# Parallel-pumping threshold for gain in a magnonic gate

A ferromagnetic film lies in the $xz$ plane, with its normal along $y$. A static field $H_0$ and the magnetisation $M$ point along $z$. A pump field $h\cos 2\omega t$, with peak amplitude $h$, is added along the same axis. With

$$
\omega_H=\gamma\mu_0H_0,\qquad \omega_M=\gamma\mu_0M,\qquad \omega^2=\omega_H(\omega_H+\omega_M),
$$

the uniform precession of an isotropic film grows exponentially when

$$
\boxed{\;\gamma\mu_0h>\frac{4\alpha\,\omega\,(\omega_H+\omega_M/2)}{\omega_M}\;}
$$

Here $\gamma=g\mu_B/\hbar>0$, and $\alpha$ is the Gilbert damping constant. The result holds to first order in the damping and the pump, under the premises $\alpha(\omega_H+\omega_M)\ll\omega$ and $\gamma\mu_0h\ll\omega_H$.

## Common starting point

The unit vector $\mathbf m$ along the magnetisation obeys

$$
\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}.
$$

For a laterally unbounded film in uniform precession, the demagnetising field is $-Mm_y$ along the normal. The total field is therefore $\mathbf H=(0,\,-Mm_y,\,H_0+h\cos2\omega t)$. Write $m_x=u$ and $m_y=v$, both small, so that $m_z=1$ to first order. With the abbreviations

$$
A=\omega_H+\omega_M,\qquad B=\omega_H,\qquad P=\gamma\mu_0h,\qquad q(t)=P\cos2\omega t,
$$

the linearised equations are

$$
\dot u=-(A+q)\,v-\alpha\dot v,\qquad \dot v=(B+q)\,u+\alpha\dot u .
$$

Without pump and damping they give elliptical precession at $\omega=\sqrt{AB}$. Two rates will appear in both derivations:

$$
\Gamma=\frac{\alpha(A+B)}2=\alpha\left(\omega_H+\frac{\omega_M}2\right),\qquad
\kappa=\frac{P(A-B)}{4\omega}=\frac{\gamma\mu_0h\,\omega_M}{4\omega}.
$$

The boxed condition is $\kappa>\Gamma$.

## First derivation: Floquet harmonics

The coefficients of the linear equations have period $\pi/\omega$. Floquet's theorem therefore allows solutions of the form $e^{st}$ times a periodic function. Near the resonance, take

$$
\begin{pmatrix}u\\v\end{pmatrix}=e^{st}\left(\mathbf w_+e^{i\omega t}+\mathbf w_-e^{-i\omega t}+\dots\right),
$$

where the dots stand for the harmonics $\pm3\omega,\pm5\omega,\dots$ that the pump generates. The quantities $s$, $\alpha A$ and $P$ are treated as small of the same order.

**Higher harmonics.** The unperturbed equations at frequency $3\omega$ have the determinant $AB-9\omega^2=-8\omega^2$, which is not zero. The amplitudes at $\pm3\omega$ are thus of first order in the pump. A second action of the pump is needed to bring them back to $\pm\omega$, so their effect there is of second order and drops out.

**Balance at $+\omega$.** Since $\cos2\omega t$ contains $\tfrac12e^{2i\omega t}$, it carries $\mathbf w_-$ into the equation for $\mathbf w_+$. Collecting the terms in $e^{(s+i\omega)t}$ gives

$$
(D_0+D_1)\,\mathbf w_++\frac P2K\,\mathbf w_-=0,
$$

with

$$
D_0=\begin{pmatrix}i\omega&A\\-B&i\omega\end{pmatrix},\quad
D_1=\begin{pmatrix}s&i\alpha\omega\\-i\alpha\omega&s\end{pmatrix},\quad
K=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
$$

The product $\alpha s$ has been dropped from $D_1$ as second order.

**Null vectors.** Because $AB=\omega^2$, the matrix $D_0$ is singular. Its right and left null vectors are

$$
\mathbf r=\begin{pmatrix}A\\-i\omega\end{pmatrix},\qquad \boldsymbol\ell=(B,\;i\omega),
\qquad D_0\mathbf r=0,\qquad \boldsymbol\ell D_0=0.
$$

To leading order, $\mathbf w_+=b_+\mathbf r$ and $\mathbf w_-=b_-\mathbf r^*$. Multiplication of the balance by $\boldsymbol\ell$ removes the unknown first-order correction to $\mathbf w_+$, since $D_0$ acts on it. What remains is

$$
b_+\,\boldsymbol\ell D_1\mathbf r+\frac P2\,b_-\,\boldsymbol\ell K\mathbf r^*=0 .
$$

**The two products.** For the first,

$$
D_1\mathbf r=\begin{pmatrix}sA+\alpha\omega^2\\-i\omega(s+\alpha A)\end{pmatrix},
$$

$$
\boldsymbol\ell D_1\mathbf r=\omega^2(s+\alpha B)+\omega^2(s+\alpha A)=2\omega^2(s+\Gamma).
$$

For the second, $K\mathbf r^*=(i\omega,-A)^{T}$, and hence

$$
\boldsymbol\ell K\mathbf r^*=i\omega B-i\omega A=-i\omega\,\omega_M .
$$

Division by $2\omega^2$ gives the first of the following equations. The balance at $-\omega$ gives the second, by complex conjugation of the coefficients for real $s$:

$$
(s+\Gamma)\,b_+=i\kappa\,b_-,\qquad (s+\Gamma)\,b_-=-i\kappa\,b_+ .
$$

**Growth rates.** A nonzero solution requires $(s+\Gamma)^2=\kappa^2$, so

$$
s=-\Gamma\pm\kappa .
$$

The equations of motion form a system of two first-order equations, and these are its two Floquet exponents. The larger one is positive when $\kappa>\Gamma$, which is the boxed condition.

**Phase of the growing solution.** A real motion has $b_-=b_+^*$. For $s=\kappa-\Gamma$ the amplitudes satisfy $b_+=ib_+^*$, so $b_+$ has phase $\pi/4$ or $5\pi/4$. The decaying solution has phase $-\pi/4$ or $3\pi/4$.

**Detuned pump.** Let the pump frequency be $2(\omega+\delta)$, with $\delta$ of first order. The response is then at $\pm(\omega+\delta)$, and $s$ is replaced by $s\pm i\delta$ in the two balances. The condition for a nonzero solution becomes

$$
(s+\Gamma)^2+\delta^2=\kappa^2,
$$

and growth requires $\kappa^2>\Gamma^2+\delta^2$.

## Second derivation: work, loss and phase

This route follows the energy of the precession over a pump cycle. To second order in $u$ and $v$, $m_z=1-(u^2+v^2)/2$. The Zeeman and demagnetising energies per volume, less the part that is independent of $u$ and $v$, are

$$
W=\frac{M}{2\gamma}\left[(B+q)u^2+(A+q)v^2\right].
$$

**Energy law.** In terms of $W$ the equations of motion read

$$
\dot u+\alpha\dot v=-\frac\gamma M\frac{\partial W}{\partial v},\qquad
\dot v-\alpha\dot u=\frac\gamma M\frac{\partial W}{\partial u}.
$$

Inserting these derivatives in $\dot W=\partial_tW+\dot u\,\partial_uW+\dot v\,\partial_vW$ gives

$$
\dot W=\frac{M}{2\gamma}\,\dot q\,(u^2+v^2)-\frac{\alpha M}{\gamma}(\dot u^2+\dot v^2).
$$

The first term is the work of the pump. The second is the Gilbert loss.

**Size and phase of the orbit.** Define $J$ and $\theta$ by

$$
u=\sqrt{\frac{2\gamma\omega J}{MB}}\cos\theta,\qquad
v=\sqrt{\frac{2\gamma\omega J}{MA}}\sin\theta .
$$

The unpumped part of $W$ is then $\omega J$, and

$$
\frac{M}{2\gamma}(u^2+v^2)=J\left[\frac{A+B}{2\omega}+\frac{\omega_M}{2\omega}\cos2\theta\right].
$$

Put $\theta=\omega t+\psi$. To leading order, $J$ and $\psi$ are constant during one pump period $\pi/\omega$, and averages over that period are denoted by angle brackets.

**Work of the pump.** With $\dot q=-2\omega P\sin2\omega t$, the constant in the square bracket averages to zero. The other term gives

$$
\left\langle\frac{M}{2\gamma}\dot q(u^2+v^2)\right\rangle
=-P\omega_MJ\,\langle\sin2\omega t\,\cos(2\omega t+2\psi)\rangle
=\frac{P\omega_MJ}{2}\sin2\psi .
$$

The pump does work through the oscillation of $m_z$ at $2\omega$. That oscillation comes from the ellipticity of the orbit: for $\omega_M=0$ the orbit is a circle and the work vanishes.

**Loss.** With $\dot\theta=\omega$ to leading order,

$$
\frac{\alpha M}{\gamma}\langle\dot u^2+\dot v^2\rangle
=\alpha\omega^3J\left(\frac1A+\frac1B\right)=\alpha\omega J(A+B)=2\Gamma\omega J .
$$

**Balance.** After a full pump period $q$ returns to its value. The pumped part of $W$ therefore changes by $P$ times the small changes of $J$ and $\psi$, which is of second order. The net energy gain goes into $\omega J$, and since $P\omega_M/(2\omega)=2\kappa$,

$$
\dot J=2(\kappa\sin2\psi-\Gamma)J .
$$

**Phase.** The definition of $\theta$ gives $\tan\theta=\sqrt{A/B}\,v/u$, and differentiation yields

$$
\dot\theta=\frac{M}{2\gamma J}(u\dot v-v\dot u)
=\frac WJ+\frac{\alpha M}{4\gamma J}\frac{d}{dt}(u^2+v^2).
$$

The last term averages to zero in first order, because $u^2+v^2$ is periodic to leading order. The average of $W/J$ is $\omega+\kappa\cos2\psi$, so

$$
\dot\psi=\kappa\cos2\psi .
$$

**Threshold.** Since $\sin2\psi\le1$, the energy balance gives $\dot J\le2(\kappa-\Gamma)J$ for every phase. No orbit can grow when $\kappa\le\Gamma$. When $\kappa>\Gamma$, the phase $\psi=\pi/4$ is stationary, and there

$$
J\propto e^{2(\kappa-\Gamma)t}.
$$

The condition for gain is again $\kappa>\Gamma$. The amplitude varies as $\sqrt J$, so its growth rate $\kappa-\Gamma$ and its phase $\pi/4$ agree with the first derivation.

## What each route assumes

**Both routes** take the magnetisation to be uniform in space and the film to be isotropic and laterally unbounded. They use the same torque law with Gilbert damping. The precession angle is small, so the result describes the onset of growth and not the final amplitude. The threshold belongs to the uniform mode; modes with a finite wavevector are outside the calculation.

**The first route** assumes linear equations with periodic coefficients, a growth rate small compared with $\omega$, and first-order perturbation theory for the amplitudes at $\pm\omega$. It needs no energy function. It yields both exponents at once and includes a detuned pump.

**The second route** assumes that the conservative torque derives from the energy $W$ and that $J$ and $\psi$ change little in one pump period. It needs no Floquet ansatz and no matrix. It requires the phase equation as well as the energy balance, because the work of the pump has either sign, depending on $\psi$.

## A model garnet film at 50 mT

Consider a model garnet film with assumed values $\mu_0M=$ 0.18 T, $g=$ 2 and $\alpha=$ 2 × 10⁻⁴. The static field is $\mu_0H_0=$ 50 mT. A gate applies a pump of amplitude $\mu_0h=$ 0.1 mT for 500 ns. The formulas above give the following values for this model.

| Quantity | Value |
|---|---|
| precession frequency $\omega/2\pi$ | 3.00 GHz |
| pump frequency $2\omega/2\pi$ | 6.00 GHz |
| damping rate $\Gamma$ | 4.92 × 10⁶ s⁻¹ |
| threshold amplitude $\mu_0h$ | 0.0667 mT |
| pump rate $\kappa$ at the applied amplitude | 7.38 × 10⁶ s⁻¹ |

The applied amplitude lies above the threshold. A signal with phase $\pi/4$ leaves the pump pulse with its amplitude multiplied by

$$
e^{(\kappa-\Gamma)\tau}= 3.41,
$$

where $\tau$ is the pulse length. A signal with phase $-\pi/4$ is multiplied by $e^{-(\kappa+\Gamma)\tau}=$ 0.00213.

A signal of amplitude $a_0$ and phase $\psi_0$ has the component $a_0\cos(\psi_0-\pi/4)$ along the growing solution. This component changes sign when $\psi_0$ is shifted by $\pi$. A bit encoded in the phases $\pi/4$ and $5\pi/4$ is therefore amplified with its value preserved, as long as the precession stays in the linear range.

The detuning condition sets the range of pump frequencies in which exponential growth occurs. Growth persists while $|\delta|<\sqrt{\kappa^2-\Gamma^2}$, so the pump frequency may depart from $2\omega/2\pi$ by up to 1.75 MHz on either side.

The threshold amplitude is lowest at exact resonance and rises on both sides, until it meets the applied amplitude at the two edges of the gain range. The curve shows the threshold $\mu_0h$ from $\kappa^2=\Gamma^2+\delta^2$ against the offset $\delta/\pi$ of the pump frequency, with $\mu_0H_0=$ 50 mT, $\mu_0M=$ 0.18 T, $g=$ 2 and $\alpha=$ 2 × 10⁻⁴ held fixed. Exponential growth occurs above the curve.

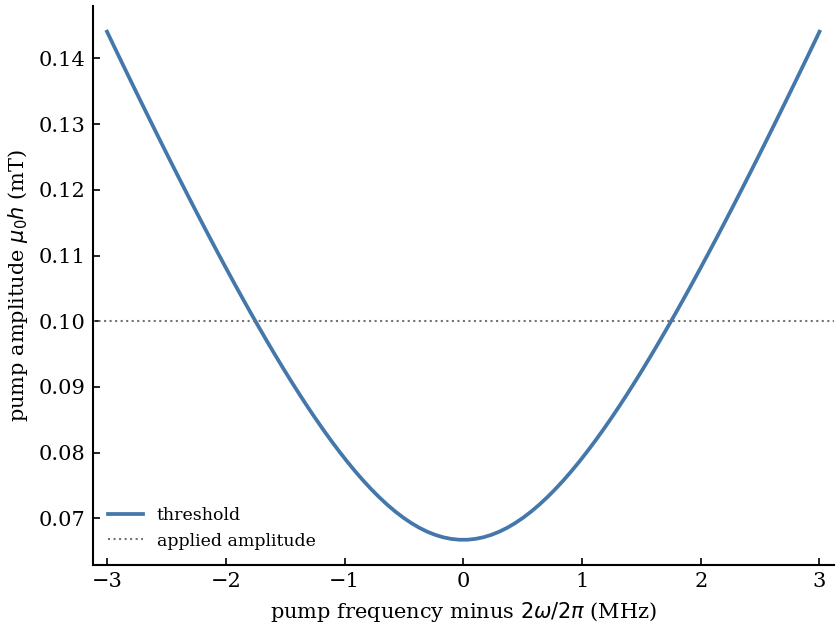

